**Criterion for first- and second-order crossover**

A thermal escape rate is carried by passage over the barrier at high temperature and by tunnelling at low temperature. The energy that dominates the rate can leave the barrier top continuously or by a jump. The period of the classical motion in the inverted potential decides between the two.

**Premises and conventions**

A particle of mass m moves in one dimension in a smooth potential V(x). Energies are counted from the reactant minimum, which is quadratic. From there V rises to a single maximum V0 at x = 0, then falls to a value of zero or less. Derivatives at the top are written Vn, with V2 = −κ₂ and κ₂ > 0. The barrier frequency is ω_b = √(κ₂/m).

The hops are incoherent, with rate k = N/(2πħZ), where Z is the reactant partition function and

N(β) = ∫₀^∞ P(E) exp(−βE) dE, β = 1/(k_B T).

For E < V0 the transmission probability is taken as P = 1/[1 + exp(W/ħ)], and for E ≥ V0 it lies between 1/2 and 1. Here

W(E) = 2 ∫ √(2[V(x) − E]m) dx,

taken between the two turning points of the barrier. The result concerns the leading exponent of N as ħ → 0 at fixed θ = ħβ. Z is assumed smooth in β, so it multiplies both competing contributions equally and creates no kink.

**Step 1. The exponent as a minimum over energy**

Below the top, P lies between ½exp(−W/ħ) and exp(−W/ħ). With W = 0 at and above the top, Laplace's method gives

−ħ ln N → Φ(θ) = min [θE + W(E)], 0 ≤ E ≤ V0.

Energies above V0 drop out because θE > θV0 there.

Differentiate W with respect to E. The integrand vanishes at the turning points, so their motion contributes nothing, and

−dW/dE = 2 ∫ √(m/(2[V − E])) dx = τ(E).

This is the period of an orbit in the inverted potential −V, for which ½mẋ² = V − E in imaginary time. An interior minimum of θE + W therefore obeys τ(E) = ħβ. The orbit is the instanton. Since ½mẋ² + V = mẋ² + E along it, its Euclidean action is

S = ∮(½mẋ² + V) dt = W(E) + Eθ.

The particle at rest on the top has action θV0. Thus Φ compares these two actions.

**Step 2. The mean period fixes the crossover**

Because W(V0) = 0, integration of −dW/dE = τ gives W(E) as the integral of τ from E to V0. Define the mean period over this interval,

τ̄(E) = W(E)/(V0 − E), τ̄(V0) = τ_b = 2π/ω_b.

The value at the top is the harmonic period, confirmed in Step 4. The function τ̄ is continuous on the closed interval from 0 to V0, so it has a smallest value θ_c. Now

θE + W(E) − θV0 = (V0 − E)[τ̄(E) − θ].

If θ ≤ θ_c, the right side is nowhere negative and Φ = θV0: the barrier top dominates. If θ > θ_c, some energy below V0 makes it negative and Φ < θV0: an instanton dominates. The minimum cannot then lie at E = 0, since the slope θ − τ(E) tends to −∞ there; the period diverges as a turning point approaches the quadratic reactant minimum. The crossover temperature is

T_c = ħ/(k_B θ_c), θ_c = min τ̄(E).

**Step 3. Two kinds of crossover**

*Case A: τ̄ takes its smallest value at some E₁ < V0.* Inserting E₁ as a trial energy for θ > θ_c gives

Φ(θ) ≤ θE₁ + W(E₁) = θV0 − (θ − θ_c)(V0 − E₁).

The slope of Φ is V0 below θ_c and at most E₁ just above it. The first derivative jumps, so the crossover is first order.

The condition for E₁ follows from

dτ̄/dE = [τ̄(E) − τ(E)]/(V0 − E).

This tends to −∞ as E → 0, so E₁ is an interior point and τ(E₁) = τ̄(E₁) = θ_c. Hence W(E₁) = (V0 − E₁)θ_c, which is the equality of actions

S(θ_c) = θ_c V0 = ħβ_c V0.

*Case B: τ̄ takes its smallest value at V0 and nowhere else.* Then θ_c = τ_b. For θ > τ_b a minimising energy E* satisfies τ_b < τ̄(E*) < θ. As θ → τ_b, τ̄(E*) → τ_b, and continuity forces E* → V0. Moreover,

[θV0 − Φ(θ)]/(θ − τ_b) = (V0 − E*)[θ − τ̄(E*)]/(θ − τ_b) ≤ V0 − E* → 0.

The slope of Φ is continuous at the crossover, which is called second order, and

T_c = T_b = ħω_b/(2πk_B).

Two conditions on the period follow.

• If τ(E) decreases strictly all the way up to V0, its mean over every interval below the top exceeds τ_b. Case B holds.

• If τ(E) first decreases and then increases up to V0, its mean just below the top is less than τ_b. Case A holds, with θ_c < τ_b and T_c > T_b.

In the second situation E₁ is unique. Let D = W − (V0 − E)τ, so that dD/dE = −(V0 − E)dτ/dE. On the rising branch of τ, D is positive because the mean exceeds the value at the lower limit. On the falling branch D increases with E from −∞ to a positive value, and so vanishes once.

**Step 4. The local criterion**

Near the top,

V0 − V = ½κ₂x² − V3x³/6 − V4x⁴/24 + … .

Introduce a coordinate η, with the sign of x, through V0 − V = ½κ₂η². With p = V3/(3κ₂) and r = V4/(12κ₂),

η = x√(1 − px − rx² + …) = x − (p/2)x² − (r/2 + p²/8)x³ + … .

Write the inverse as x = η + b₂η² + b₃η³ + … . Matching powers gives b₂ = p/2 and

b₃ = 2(p/2)² + r/2 + p²/8 = r/2 + 5p²/8 = C/(24κ₂),

where

C = V4 + 5V3²/(3|V2|).

Set V0 − E = ½κ₂A². The turning points are η = ±A, and

τ(E) = 2√(m/κ₂) ∫ (1 + 2b₂η + 3b₃η² + …)/√(A² − η²) dη, from −A to A.

The odd term vanishes. With η = A sin φ, the constant term integrates to π and η² to πA²/2. Therefore

τ(E) = τ_b[1 + (3/2)b₃A² + …] = τ_b[1 + C(V0 − E)/(8κ₂²) + …].

This confirms τ(V0) = τ_b and gives dτ/dE = −τ_b C/(8κ₂²) at the top.

If C < 0, τ lies below τ_b just under the top, and so does its mean. The crossover is then first order and T_c > T_b. If C > 0, τ̄ exceeds τ_b just below the top. This excludes a competing minimum in that neighbourhood; a second-order crossover also requires that τ̄ exceed τ_b at every lower energy. A period that decreases strictly up to V0 ensures this.

**Step 5. A broad barrier between two wells**

Take the symmetric family, with u = x/a and 0 < κ < 2,

V = V0 f(u²), f(s) = (1 − s)²(1 + κs).

The minima lie at x = ±a. Since f′(s) = −(1 − s)(2 − κ + 3κs) is negative for 0 ≤ s < 1, there is a single barrier between them. At the top,

V2 = −2(2 − κ)V0/a², V3 = 0, V4 = 24(1 − 2κ)V0/a⁴.

The local criterion gives a first-order crossover for κ > 1/2. The full period also settles the remaining range.

Let q = u_t² label the turning point u_t, so E = V0 f(q). Factoring the difference gives f(s) − f(q) = (q − s)g, with

g = (2 − κ) + (2κ − 1)(s + q) − κ(s² + sq + q²).

The substitution u = √q sin φ sets s = q sin²φ and cancels the square-root singularity. With t₀ = a√(m/V0),

τ = 2√2 t₀ J(q), J = ∫ dφ/√g,

W = 4√2 V0 t₀ q K(q), K = ∫ cos²φ √g dφ,

both integrals running from 0 to π/2. At fixed φ, g is positive and strictly concave in q, so 1/√g and J are strictly convex. Furthermore

J′(0) = 3π(1 − 2κ)/[8(2 − κ)^(3/2)],

and J → ∞ as q → 1, where g → cos²φ (1 + κ sin²φ).

For κ ≤ 1/2, J increases with q. Since E falls as q grows, τ decreases with E and the crossover is second order. For κ > 1/2, J first falls and then rises, so τ(E) has one minimum below the top and the crossover is first order.

Its position follows from τ = τ̄. Since V0 − E = V0 q h(q), with h = (2 − κ) + (2κ − 1)q − κq², the condition is

K(q₁) = h(q₁)J(q₁)/2, 0 < q₁ < 1.

The uniqueness argument of Step 3 leaves one such root. The crossover temperature and instanton energy are

T_c = ħ/[2√2 k_B t₀ J(q₁)], E₁ = V0 f(q₁).

**Numerical illustration: a model of H hopping on a nickel surface**

A hydrogen atom of mass 1.008 amu hops between neighbouring adsorption sites along a straight path. The metal atoms are held fixed, and the potential is that of Step 5. The assumed parameters are a hop length d = 2.5 Å with a = d/2, a barrier V0 = 0.15 eV and a shape parameter κ = 0.9. The results belong to this model.

The local quantity is C = −1.18 eV/Å⁴. It is negative, so the crossover is first order. The barrier frequency is ω_b = 4.50 × 10¹³ s⁻¹, which gives

T_b = ħω_b/(2πk_B) = 54.66 K.

The root of K = hJ/2 is q₁ = 0.5317. It gives θ_c = 130.6 fs and

T_c = 58.50 K,

which is higher than T_b by a factor 1.070. The instanton at T_c has energy E₁ = 48.6 meV. This lies above the harmonic ground level of the well, ½ħω₀ = 38.9 meV, where ω₀² = 8(1 + κ)V0/(ma²).

The plot below shows the period τ(E) and the mean period τ̄(E) for this barrier, with κ = 0.9 and V0 = 150 meV. The two curves cross at E₁, where τ̄ has its minimum θ_c, and they meet again at the barrier top at the larger value τ_b = 139.7 fs.

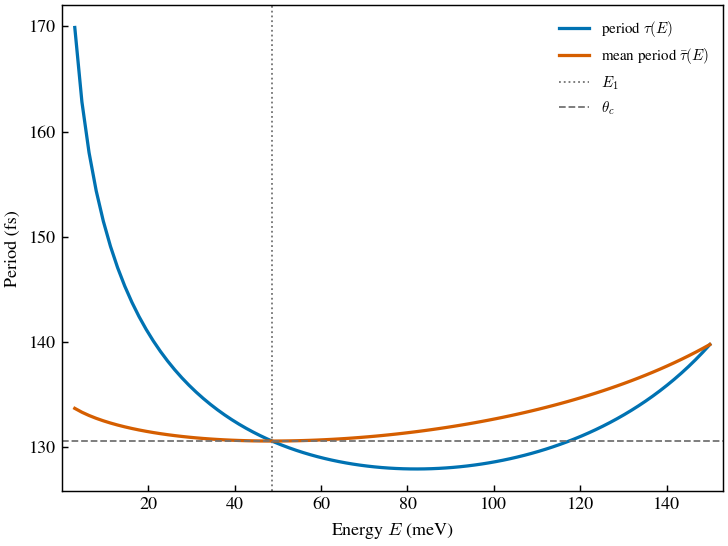

At T_c the two contributions share the exponent V0/(k_B T_c) = 29.8. On cooling through T_c, the slope −d ln N/dβ drops at leading order from 150 meV to 48.6 meV. The dominant energy thus jumps from the barrier top to E₁ while T is still above ħω_b/(2πk_B).